COHERENCY SHIFT OF THE GeSn SPINODAL

1. Premises and conventions

Alloy: Ge₁₋ₓSnₓ on a diamond lattice with a fixed number N of atoms. x is the mean atomic fraction of Sn. The local fraction is c(r) = x + ξ(r). Sn is conserved, so ⟨ξ⟩ = 0, where ⟨ ⟩ is the average over a large periodic cell. V is the volume per atom, taken as independent of x, k Boltzmann's constant, T the absolute temperature, q a wave number.

(P1) Regular solution. The free energy per atom of the homogeneous, stress-free alloy is, up to terms linear in c,

f(c) = w c(1−c) + kT [c ln c + (1−c) ln(1−c)].   (1)

w is an energy per atom, independent of c and T. Terms linear in c average to a constant because ⟨ξ⟩ = 0, so they are dropped.

(P2) Gradient energy. A nonuniform composition adds κ|∇c|² per atom, with κ > 0 constant.

(P3) Coherency. The lattice stays continuous: all atoms follow one periodic displacement field u(r), plus a fixed uniform mean strain. No dislocations form.

(P4) Composition strain. The stress-free lattice parameter a obeys (1/a) da/dc = η, with η constant. A region with deviation ξ therefore has the stress-free strain ηξδᵢⱼ relative to the stress-free lattice of composition x.

(P5) Linear cubic elasticity, with C11, C12, C44 independent of composition and C11 > C12, C11 + 2C12 > 0, C44 > 0. The strain energy is then positive definite.

(P6) The crystal is unbounded: the periodic cell may be made as large as desired, and surfaces are left out. Elastic equilibrium is established for each composition field.

Since f refers to stress-free homogeneous alloys, w contains no coherency energy. The elastic term below is added without double counting.

Question: for which T does a small wave ξ = A cos(q n·r), with unit vector n, lower the free energy?

2. Chemical and gradient terms

Differentiate (1) twice:

f′(c) = w(1−2c) + kT ln[c/(1−c)],
f″(c) = −2w + kT/[c(1−c)].   (2)

Expand f(x+ξ) to second order and average. The linear term vanishes with ⟨ξ⟩, leaving ½f″(x)⟨ξ²⟩.

For the wave, |∇ξ|² = q²A² sin²(q n·r). Its average is q²A²/2 = q²⟨ξ²⟩. Hence

ΔF_chem/N = [½f″(x) + κq²] ⟨ξ²⟩.   (3)

3. Elastic term

3a. Mean strain drops out. Let ē be the fixed uniform strain and e the strain from u. The elastic strain is ē + e − ηξ1. In the averaged quadratic energy, the cross term between ē and e − ηξ1 contains ⟨e⟩ − η⟨ξ⟩1. Both averages vanish, the first because u is periodic. So ē adds a constant, and the result holds for a relaxed layer and for a uniformly strained one alike.

3b. Energy density of a plane wave. Put s = n·r and try u = u(s). With p = du/ds,

eᵢⱼ = ½(pᵢnⱼ + pⱼnᵢ).

Repeated indices are summed. The energy per volume is

W = ½ Cᵢⱼₖₗ (eᵢⱼ − ηξδᵢⱼ)(eₖₗ − ηξδₖₗ).

Cubic symmetry gives Cᵢⱼₖₗδₖₗ = Λδᵢⱼ with Λ = C11 + 2C12. Also eᵢᵢ = n·p. Therefore

W = ½ p·Gp − Ληξ n·p + (3/2)Λη²ξ².   (4)

Here Gᵢₖ = Cᵢⱼₖₗnⱼnₗ is the symmetric matrix

Gᵢᵢ = C11 nᵢ² + C44(1−nᵢ²)  (no sum),
Gᵢⱼ = (C12+C44) nᵢnⱼ  for i ≠ j.

For p ≠ 0 the strain e is nonzero, so p·Gp > 0 and G has an inverse.

3c. Minimum. Setting ∂W/∂p = 0 gives

Gp = Ληξ n,  p = Ληξ G⁻¹n.   (5)

This p has zero mean, so it is the derivative of a periodic u(s), as P3 requires. The vector ∂W/∂p is the traction σn, which vanishes. The stress depends on s alone, so div σ = d(σn)/ds = 0: the field is in equilibrium. Because the energy is a positive definite quadratic form in the strain, this equilibrium is the minimum over all periodic displacements, including those that are not functions of s alone.

Insert (5) into (4). The first term is +½Λ²η²ξ² n·G⁻¹n, the second is minus twice that. Hence

W_min = Y(n) η²ξ²,
Y(n) = ½Λ[3 − Λ n·G⁻¹n].   (6)

This fixes the convention for the modulus Y: the energy density is Yη²ξ², with no factor ½ in front.

3d. Symmetry directions. For [100], [110] and [111], n is an eigenvector of G. The eigenvalues are C11, (C11+C12+2C44)/2 and (C11+2C12+4C44)/3. Thus

Y[100] = (C11+2C12)(C11−C12)/C11,
Y[110] = ½Λ[3 − 2Λ/(C11+C12+2C44)],
Y[111] = 6ΛC44/(Λ+4C44).   (7)

Meaning of Y[100]: planes normal to the wave keep a common in-plane spacing, so the in-plane elastic strain is −ηξ along both axes. The elastic strain along n is 2C12ηξ/C11, from zero normal stress. The in-plane stress is then −(C11+C12−2C12²/C11)ηξ = −Y[100]ηξ. Y[100] is the biaxial modulus of a (100) plane. Two equal in-plane axes each contribute ½Yη²ξ², which gives Yη²ξ² again.

3e. Softest direction. Let D = 2C44 − (C11−C12) ≥ 0 and C11−C12−C44 > 0. Rewrite

G = (C11−C12−C44)1 + (C12+C44)nnᵀ + D diag(1−n₁², 1−n₂², 1−n₃²).

The last term is positive semidefinite. Without it, the matrix is positive definite and has n as eigenvector with eigenvalue C11. Adding a positive semidefinite matrix cannot raise a diagonal element of the inverse, so n·G⁻¹n ≤ 1/C11. By (6), Y(n) ≥ Y[100]. Under these two inequalities no direction is softer than ⟨100⟩.

4. Stability condition

Multiply W_min by V to get the energy per atom, average, and add (3):

ΔF/N = [½f″(x) + V Y(n)η² + κq²] ⟨ξ²⟩.   (8)

The wave lowers the free energy when the bracket is negative.

– If ½f″ + VYη² ≥ 0, the bracket is positive for every q > 0. No wave along n is unstable.
– If ½f″ + VYη² < 0, all waves with q² < −(½f″ + VYη²)/κ are unstable. P6 admits such long waves.

So instability along n requires, and is ensured by, ½f″ + VYη² < 0. With (2):

−w + kT/[2x(1−x)] + VYη² < 0.

Multiply by the positive number 2x(1−x):

kT < 2x(1−x)(w − V Y η²).   (9)

This is the coherent spinodal condition. The factor in front of VYη² is the same as that in front of w: coherency replaces w by w − VYη².

Several waves at once: the coefficients do not depend on position, so different Fourier components do not couple at second order. The energy is a sum of terms of form (8). The homogeneous alloy is therefore unstable to some small perturbation exactly when (9) holds for the smallest Y(n).

5. Spinodal temperatures and critical point

Without coherency strain (η = 0 in (9)):

T_chem(x) = 2x(1−x)w/k.

With it, provided w > VYη²:

T_coh(x) = 2x(1−x)(w − VYη²)/k.

The shift at fixed x is

T_chem − T_coh = 2x(1−x)VYη²/k.   (10)

Since x(1−x) = ¼ − (x−½)², both curves peak at x = ½. Their tops are the critical temperatures:

T_c,chem = w/(2k),
T_c,coh = (w − VYη²)/(2k),
T_c,chem − T_c,coh = VYη²/(2k).   (11)

If w ≤ VYη², the right side of (9) is zero or negative. No T > 0 satisfies it, at any x. The coherent spinodal has then vanished, and (11) no longer describes a shift between two critical points.

Below the critical temperature, solving x(1−x) = kT/(2w_eff) gives the spinodal compositions

x± = ½[1 ± √(1 − 2kT/w_eff)],   (12)

with w_eff = w for the strain-free case and w_eff = w − VYη² > 0 for the coherent one.

6. Illustration: model GeSn layer, x = 0.15, 250 °C

With 0 °C = 273.15 K, the temperature is T = 523.15 K, so kT = 0.0451 eV. The material parameters are assumed, and the outcome is that of the model:

– assumed mixing parameter w = 0.25 eV
– assumed volume per atom V = 24 Å³
– assumed composition strain η = 0.14
– assumed C11 = 120 GPa, C12 = 45 GPa, C44 = 60 GPa

Step 1, modulus. From (7), Y[100] = 131 GPa, Y[110] = 160 GPa and Y[111] = 168 GPa. The assumed constants satisfy both inequalities of 3e, so Y[100] decides.

Step 2, strain-free test. 2x(1−x)w = 0.0638 eV exceeds kT. Equivalently, T_chem(x) = 740 K lies above the layer temperature. By (12) the strain-free spinodal at this temperature begins at x₋ = 0.100, below the layer's Sn fraction. Without coherency strain the layer would be unstable.

Step 3, coherency energy. VYη² = 0.385 eV per atom. This exceeds w.

Step 4, coherent test. The chemical part of the bracket in (8) and the whole bracket at q → 0 are

½f″ = −0.0732 eV,
½f″ + VYη² = 0.312 eV.

The whole bracket is positive. The homogeneous layer is stable against every small coherent composition wave.

Step 5, critical point. T_c,chem = w/(2k) = 1450 K, while VYη²/(2k) = 2240 K. The reduction exceeds the temperature it is subtracted from, so this model has no coherent spinodal at any positive temperature.

Step 6, strain needed for stability. Set (9) to equality and solve for η with the other parameters kept:

η* = √{[w − kT/(2x(1−x))]/(VY[100])} = 0.0610.

For |η| < η* the layer would be coherently unstable at 250 °C. The assumed η lies above η*, which confirms step 4: in this model, coherency strain alone removes the instability that the mixing energy would cause.

Step 6 is shown here by plotting the right side of (9), divided by k, against η for the layer's x = 0.15 and for x = ½, with w, V and Y[100] kept at their values above. The layer's curve falls below its temperature of 523.15 K at η* = 0.0610. Both curves reach zero at the same strain, η = 0.113, and the assumed η = 0.14 lies beyond it, where no coherent spinodal is left.

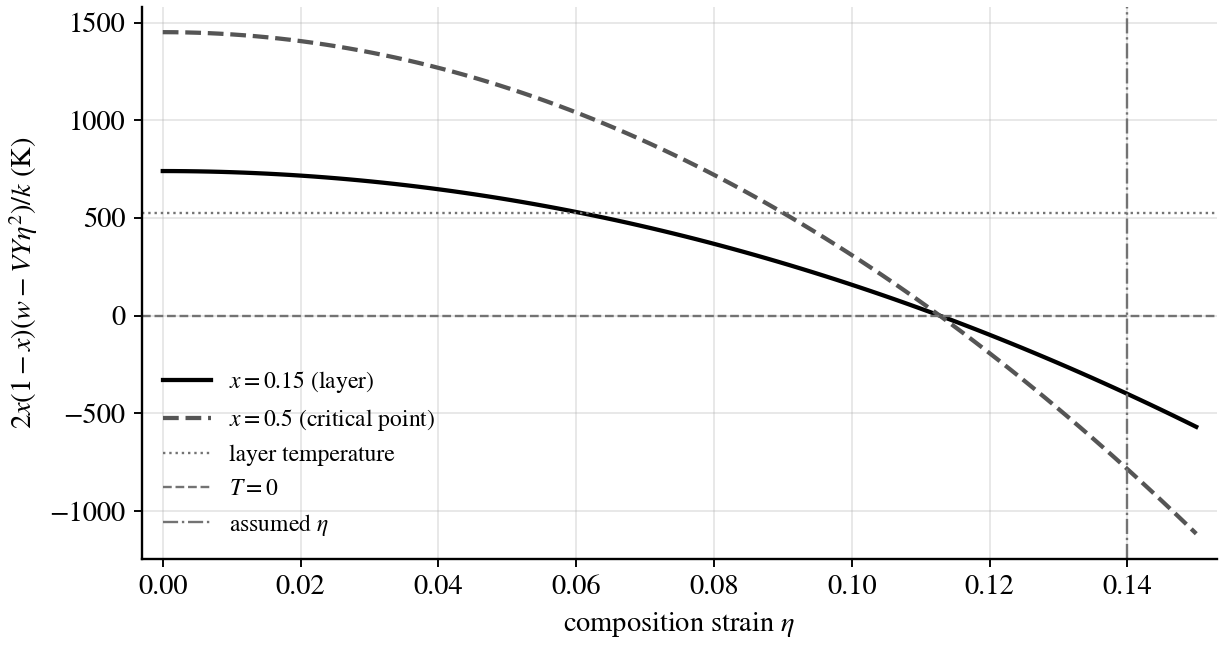

